\subsection*{Time-constant precision under random setpoint excitation}

\paragraph{Statement.}
Let $u_k$ be the setpoint deviation, held constant over the sampling interval $\Delta t$, and $y_k$ the recorded flow deviation. White means independent and identically distributed, with zero mean and finite fourth moment; $\langle\cdot\rangle$ is the stationary mean. Take $0<a<1$, $b\neq0$, $\tau=-\Delta t/\ln a$ and $N$ regression rows, with $N$ large.

If the noise enters the dynamics,
\begin{equation}
y_{k+1}=a y_k+b u_k+e_k ,
\label{eq:dyn}
\end{equation}
with white $u_k$ and $e_k$ independent of each other, then least squares gives, to leading order in $1/N$,
\begin{equation}
\mathrm{var}(\hat a)=\frac{\sigma_e^2(1-a^2)}{N(b^2\sigma_u^2+\sigma_e^2)},\qquad
\frac{\mathrm{sd}(\hat\tau)}{\tau}=\frac{\tau\,\mathrm{sd}(\hat a)}{a\,\Delta t}.
\label{eq:prec}
\end{equation}

If instead white sensor noise $v_k$, independent of $u_k$, is added to a noise-free flow $x_k$,
\begin{equation}
x_{k+1}=a x_k+b u_k,\qquad y_k=x_k+v_k ,
\label{eq:sensor}
\end{equation}
then least squares tends to a wrong value,
\begin{equation}
a_*=\frac{aS}{S+\sigma_v^2},\qquad S=\frac{b^2\sigma_u^2}{1-a^2}.
\label{eq:bias}
\end{equation}
Using $u_{k-1}$ as an instrument removes this bias and gives, to leading order,
\begin{equation}
\mathrm{var}(\tilde a)=\frac{(1+a^2)\sigma_v^2}{N b^2\sigma_u^2}.
\label{eq:iv}
\end{equation}

\paragraph{Setting.}
A model nitrogen mass flow controller is sampled every 20\,ms for 20000 rows. Its setpoint deviation is white with $\sigma_u=$ 10\,\% of full scale. The model assumes a first-order response with unit gain, so $b=1-a$, an assumed $\tau=$ 200\,ms and an assumed sensor noise $\sigma_v=$ 0.5\,\% of full scale. The noise is added to the record outside the flow control loop. Hence $a=$ 0.9048.

\paragraph{Wrong attempt: its conclusion is false.}
Eliminating $x_k$ from (\ref{eq:sensor}) gives
\begin{equation}
y_{k+1}=a y_k+b u_k+w_k,\qquad w_k=v_{k+1}-a v_k .
\label{eq:w}
\end{equation}
This has the form of (\ref{eq:dyn}), so $w_k$ is taken for $e_k$:
\begin{equation}
\sigma_e^2=(1+a^2)\sigma_v^2\quad\hbox{is inserted in (\ref{eq:prec}).}
\label{eq:fault}
\end{equation}
The attempt concludes that least squares returns $\tau=$ 200\,ms with a standard error of 3.8\,ms, or 1.9\,\%.

\paragraph{Symptom.}
Switch the excitation off and fit $a$ alone. In the stationary state $y_k=v_k$, so the fitted slope tends to $\langle v_{k+1}v_k\rangle/\langle v_k^2\rangle=0$, whatever the value of $a$. The attempt claims a slope centred on $a$ with variance $(1-a^2)/N$. The two claims contradict each other.

\paragraph{Faulty line.}
The fault is (\ref{eq:fault}). The variance of $w_k$ is right, but (\ref{eq:prec}) also needs an error uncorrelated with the regressor $y_k$. Here
\begin{equation}
\langle y_k w_k\rangle=\langle (x_k+v_k)(v_{k+1}-a v_k)\rangle=-a\sigma_v^2 .
\label{eq:corr}
\end{equation}

\paragraph{Mended derivation.}
First take (\ref{eq:dyn}). Since $y_k$ contains earlier inputs and errors, it is independent of $u_k$ and $e_k$. Stationarity gives $V=\langle y_k^2\rangle=a^2V+b^2\sigma_u^2+\sigma_e^2$, hence $V=(b^2\sigma_u^2+\sigma_e^2)/(1-a^2)$. As $\langle y_ku_k\rangle=0$, the normal equations decouple to leading order:
\begin{equation}
\hat a-a\simeq\frac{1}{NV}\sum_k y_k e_k .
\end{equation}
The summands are mutually uncorrelated, each with variance $V\sigma_e^2$, so $\mathrm{var}(\hat a)=\sigma_e^2/(NV)$. With $d\tau/da=\tau^2/(a\,\Delta t)$, this proves (\ref{eq:prec}).

Now take (\ref{eq:sensor}). Stationarity gives $\langle x_k^2\rangle=S$ and $\langle y_k^2\rangle=S+\sigma_v^2$. Again $\langle y_ku_k\rangle=0$, so (\ref{eq:corr}) yields
\begin{equation}
a_*=a+\frac{\langle y_kw_k\rangle}{\langle y_k^2\rangle}
=a-\frac{a\sigma_v^2}{S+\sigma_v^2},
\end{equation}
which is (\ref{eq:bias}). It does not contain $N$: a longer record leaves the bias in place.

To remove it, choose $\tilde a,\tilde b$ such that
\begin{equation}
\sum_k u_{k-j}\,(y_{k+1}-\tilde a y_k-\tilde b u_k)=0,\qquad j=0,1 .
\end{equation}
Both instruments are independent of $w_k$. Since $\langle u_{k-1}y_k\rangle=b\sigma_u^2$ and $\langle u_{k-1}u_k\rangle=\langle u_ky_k\rangle=0$,
\begin{equation}
\tilde a-a\simeq\frac{1}{N b\sigma_u^2}\sum_k u_{k-1}w_k .
\end{equation}
Neighbouring $w_k$ are correlated, but the white $u_k$ cancel the cross terms in the variance of the sum. What remains is $N\sigma_u^2(1+a^2)\sigma_v^2$, which proves (\ref{eq:iv}).

\paragraph{Size of the error.}
In the model, least squares tends to $a_*=$ 0.8617, hence to
\begin{equation}
\tau_*=-\frac{\Delta t}{\ln a_*}=\hbox{134\,ms}
\end{equation}
instead of 200\,ms. The time constant is 32.8\,\% too small, and this bias is 17 times the standard error claimed by the attempt. The instrumental estimate is centred on $\tau$ to leading order, with a relative standard error of 5.5\,\% from (\ref{eq:iv}) and the second relation in (\ref{eq:prec}).

The relative error of the time constant is plotted against the sensor noise $\sigma_v$, with $\tau=$ 200\,ms, $\Delta t=$ 20\,ms, $\sigma_u=$ 10\,\% of full scale and $N=$ 20000 held fixed. The least-squares bias rises more steeply than either standard error: it is the smallest of the three at the low-noise end, but far exceeds both at the model's $\sigma_v=$ 0.5\,\% of full scale.

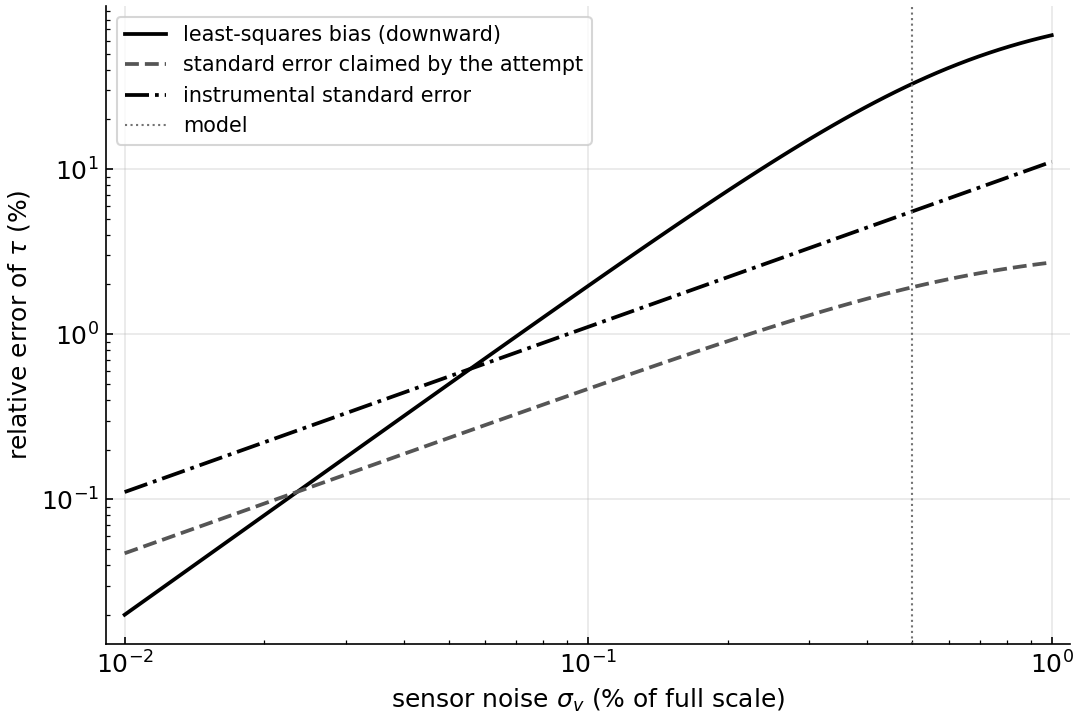

